Inferring an anharmonic potential from its quadratic response

Problem

A particle of mass M and charge q moves along x with the Hamiltonian

H₀ = ½p²/M + ½Mω₀²x² + gx³/6

and couples to a uniform electric field through V = −μE(t), where μ = qx. There is no damping. The cubic potential has no lower bound, so the model is defined by its perturbation series in g about the minimum at x = 0, taken to first order. The rescaling x → κx, p → p/κ, q → q/κ, M → M/κ², g → g/κ³ leaves H₀ and μ unchanged, so dipole responses cannot fix q separately. We assume the charge number q/e = −1.

The following data are made for this exercise. The static polarizability α₀ is in units of e²a₀²/E_h and the first hyperpolarizabilities β, defined by (1) below, are in units of e³a₀³/E_h², with a₀ the Bohr radius and E_h the hartree. The photon energies are ħω_A = 0.80 eV and ħω_B = 1.55 eV.

α₀ = 51.8
β_A = β(−2ω_A; ω_A, ω_A) = 67.6
β_B = β(−2ω_B; ω_B, ω_B) = 169
β_C = β(−ω_A − ω_B; ω_A, ω_B) = 96.9

The errors are independent, with relative standard deviations σ_α = 1 % for α₀ and σ_β = 2 % for each β. The frequencies are taken as free of error, and it is given that 2ω_B < ω₀. Find ω₀, M and g with their uncertainties from the first three values, and test the model against the fourth.

The quadratic response function

Consider any system with a nondegenerate ground state |0⟩ of energy zero and excited eigenstates |n⟩ of energy ħΩ_n. Write the field as E_b(t) = Σ E_b(ω) exp(−iωt), summed over frequencies of both signs, with E_b(−ω) = E_b(ω)*. The responses are defined by

⟨μ_a⟩ = ⟨0|μ_a|0⟩ + Σ α_ab(ω) E_b(ω) exp(−iωt) + ½ Σ β_abc(−ω_s; ω₁, ω₂) E_b(ω₁)E_c(ω₂) exp(−iω_s t) + …,   (1)

where ω_s = ω₁ + ω₂ and the sums run over frequencies and repeated Cartesian indices. The field is switched on adiabatically, and none of ω₁, ω₂, ω_s equals any ±Ω_n.

Put |ψ⟩ = exp(−iφ)(|0⟩ + |χ⟩), with φ(t) complex and |χ⟩ = Σ_{n>0} d_n|n⟩. Projecting the Schrödinger equation on ⟨0| gives ħ ∂φ/∂t = V₀₀ + Σ_{m>0} V_0m d_m. Projecting on ⟨n| and eliminating φ gives

iħ ∂d_n/∂t = ħΩ_n d_n + V_n0 + Σ_{m>0} (V_nm − V₀₀δ_nm) d_m − d_n Σ_{m>0} V_0m d_m.

The last term is of third order in the field. The subtraction of V₀₀ replaces the dipole between excited states by the fluctuation dipole μ̄ = μ − ⟨0|μ|0⟩. Solving order by order,

d_n⁽¹⁾ = Σ ⟨n|μ_c|0⟩ E_c(ω) exp(−iωt)/[ħ(Ω_n − ω)],

d_n⁽²⁾ = Σ Σ_{m>0} ⟨n|μ̄_b|m⟩⟨m|μ_c|0⟩ E_b(ω₁)E_c(ω₂) exp(−iω_s t)/[ħ²(Ω_n − ω_s)(Ω_m − ω₂)].

The induced dipole is ⟨ψ|μ̄_a|ψ⟩/⟨ψ|ψ⟩. Its first-order part gives, along one axis, α₀ = 2Σ_{n>0} |⟨0|μ|n⟩|²/(ħΩ_n). Since ⟨0|μ̄_a|0⟩ = 0, the norm 1 + ⟨χ|χ⟩ first contributes in third order, and the second-order part is

⟨0|μ_a|χ⁽²⁾⟩ + ⟨χ⁽¹⁾|μ̄_a|χ⁽¹⁾⟩ + ⟨χ⁽²⁾|μ_a|0⟩.

These three terms place μ_a first, in the middle and last in a product of three matrix elements. Symmetrizing each in the two fields supplies the factor ½ of (1) and leaves six terms:

β_abc(−ω_s; ω₁, ω₂) = ħ⁻² Σ_P Σ_{n,m>0} ⟨0|μ_a|n⟩⟨n|μ̄_b|m⟩⟨m|μ_c|0⟩/[(Ω_n − ω_s)(Ω_m − ω₂)].   (2)

Here P runs over the six permutations of the pairs (a, −ω_s), (b, ω₁), (c, ω₂).

The sum for the oscillator

Set x = ℓX with ℓ = √(ħ/(2Mω₀)). The cubic term becomes λħω₀X³, where λ = gℓ³/(6ħω₀). It has no diagonal elements in the harmonic basis, so Ω_n = nω₀ to first order in λ. Because H₀ is unchanged when X and λ both change sign, X_nk is even in λ for odd n − k. Thus X₀₁ = 1 and X₁₂ = √2 have no first-order correction.

The Heisenberg equation d²X/dt² + ω₀²X = −6λω₀²X², taken between eigenstates, gives

[1 − (n − k)²] X_nk = −6λ(X²)_nk.

Inserting the harmonic values (X²)_nn = 2n + 1 and (X²)₀₂ = √2, we find

X_nn = −6λ(2n + 1),   X₀₂ = 2√2 λ,

while X_0n vanishes to this order for n ≥ 3. Three products of order λ therefore enter (2):

X₀₁(X₁₁ − X₀₀)X₁₀ = −12λ,   X₀₁X₁₂X₂₀ = X₀₂X₂₁X₁₀ = 4λ.

With (ν₁, ν₂, ν₃) = (−ω_s, ω₁, ω₂)/ω₀ and q³ℓ³λ/(ħ²ω₀²) = gq³/(48M³ω₀⁶),

β = [gq³/(48M³ω₀⁶)] Σ_P { −12/[(1 + ν₁)(1 − ν₃)] + 4/[(1 + ν₁)(2 − ν₃)] + 4/[(2 + ν₁)(1 − ν₃)] }.

Define Π± = (1 ± ν₁)(1 ± ν₂)(1 ± ν₃) and η = ν₁ν₂ + ν₂ν₃ + ν₃ν₁, and use ν₁ + ν₂ + ν₃ = 0. In the second term, the two permutations that share the denominator 2 − ν₃ add to 4/[(1 + ν₁)(1 + ν₂)], so the pole at 2ω₀ cancels. All six add to 12/Π₊. The third term likewise gives 12/Π₋, and the first, over a common denominator, gives −12(6 + 2η)/(Π₊Π₋). Since Π₊ + Π₋ = 2(1 + η), the total is −48/(Π₊Π₋). Hence

β = β₀F,   F = 1/[(1 − ν₁²)(1 − ν₂²)(1 − ν₃²)],   (3)

α₀ = q²/(Mω₀²),   β₀ = −gq³/(M³ω₀⁶) = −gα₀³/q³.   (4)

Inversion

For second-harmonic generation F = 1/[(1 − 4u)(1 − u)²], with u = ω²/ω₀². The ratio of the two such data depends on ω₀ alone:

β_B/β_A = F_B/F_A.   (5)

To see that this fixes ω₀, introduce the sensitivity

S = −∂ ln F/∂ ln ω₀ = Σ_i 2ν_i²/(1 − ν_i²).

For second-harmonic generation S = 8u/(1 − 4u) + 4u/(1 − u), which increases with u on 0 < u < 1/4. Therefore Δ = S_B − S_A is positive, and F_B/F_A falls monotonically from infinity to 1 as ω₀ rises from 2ω_B to infinity. Any ratio above 1 gives one root in this range.

The data give β_B/β_A = 2.50, and the root of (5) is ħω₀ = 4.10 eV. Then F_A = 1.28 and β₀ = β_A/F_A = 53.0 in the units of the data. Equation (4) yields

M = q²/(α₀ω₀²) = 0.852 mₑ,   g = −q³β₀/α₀³ = 70.0 eV/nm³,

where mₑ is the electron mass. For a negative charge, positive β₀ means positive g: the well is softer on the side x < 0.

How does the ratio of the two second-harmonic data single out ω₀? The plot shows F_B/F_A against ħω₀, with the photon energies held at ħω_A = 0.80 eV and ħω_B = 1.55 eV. The curve falls monotonically and meets the given ratio 2.50 only at ħω₀ = 4.10 eV; at higher ħω₀ it flattens toward 1, where the ratio would fix ω₀ less sharply.

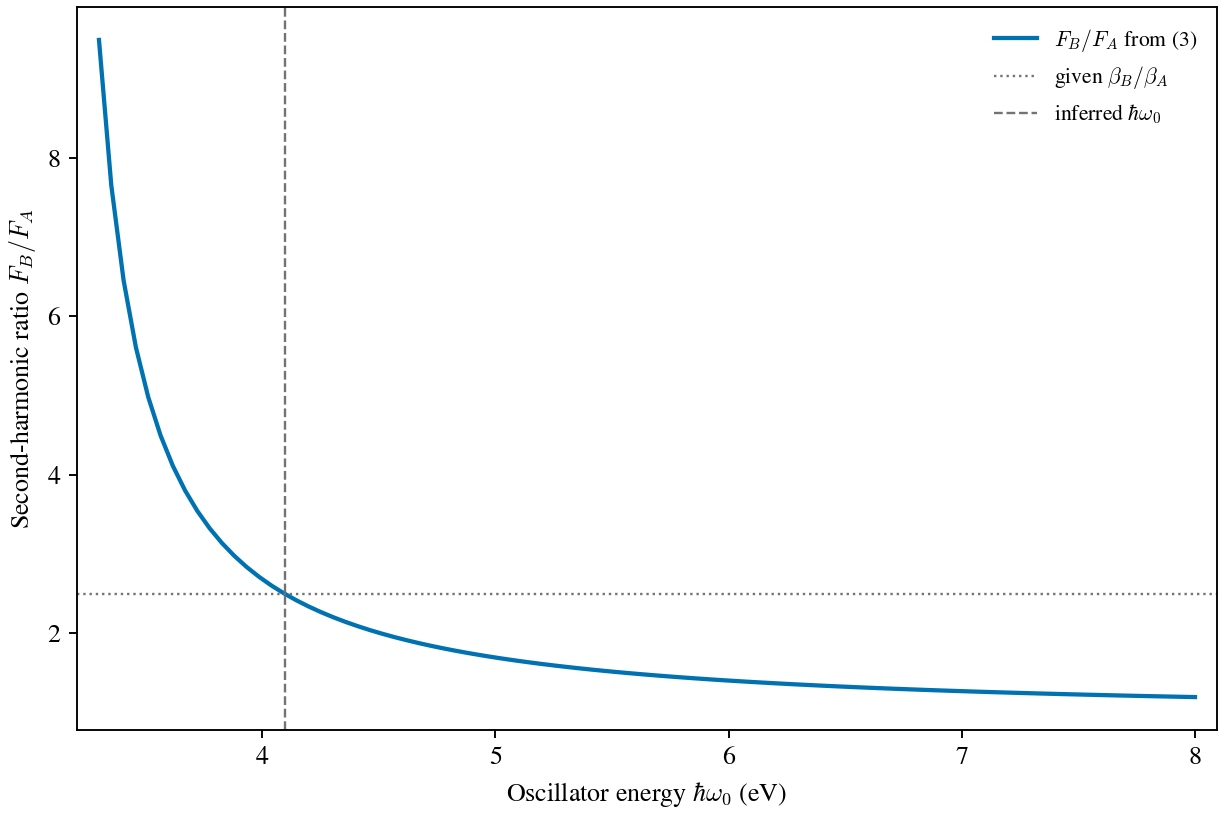

Propagation of errors

Let ε_α, ε_A and ε_B be the relative errors of the data, and work to first order in them. Equation (3) gives ε_A = δ ln β₀ − S_A δ ln ω₀, and similarly for B. Solving this pair and using (4),

δ ln ω₀ = (ε_A − ε_B)/Δ,
δ ln M = −ε_α − 2(ε_A − ε_B)/Δ,
δ ln g = −3ε_α + (S_B ε_A − S_A ε_B)/Δ.   (6)

For independent errors the relative standard deviations are

σ_ω = √2 σ_β/Δ,
σ_M = √(σ_α² + 4σ_ω²),
σ_g = √[9σ_α² + σ_β²(S_A² + S_B²)/Δ²].

Here S_A = 0.519 and S_B = 3.35, so σ_ω = 1.0 %, σ_M = 2.2 % and σ_g = 3.8 %. The inferred parameters are

ħω₀ = (4.10 ± 0.04) eV,
M = (0.852 ± 0.019) mₑ,
g = (70.0 ± 2.7) eV/nm³.

The errors of ω₀ and M have the correlation coefficient −2σ_ω/σ_M = −0.89. Although α₀ is the most precise datum, it enters g cubed and supplies the larger part, 61 %, of the variance of g.

By (6), a common calibration error ε_A = ε_B leaves ω₀ and M unchanged and passes undiminished into g. If both frequencies were far below resonance, S would approach 12u and σ_ω would approach √2 σ_β ω₀²/[12(ω_B² − ω_A²)]. The inversion thus becomes ill-conditioned at low frequencies, as it does when the two frequencies approach each other.

Tests of the solution

The inferred parameters give λ = 0.0032. Evaluating (2) at these parameters with the eigenvectors and eigenvalues of H₀ in the basis of the lowest 12 harmonic states changes β_B from its first-order value by 0.62 %, which is less than σ_β.

For the sum-frequency datum, (3) predicts β_C = 95.9, with sensitivity S_C = 1.40. The relative error of this prediction is

δ ln β₀ − S_C δ ln ω₀ = [(S_B − S_C)ε_A + (S_C − S_A)ε_B]/Δ,

which corresponds to a standard deviation of 1.5 in the units of the data. The given value 96.9 has the independent standard deviation 1.9. The two differ by 1.0, less than their combined standard deviation of 2.4, so the fourth datum is consistent with the inferred oscillator.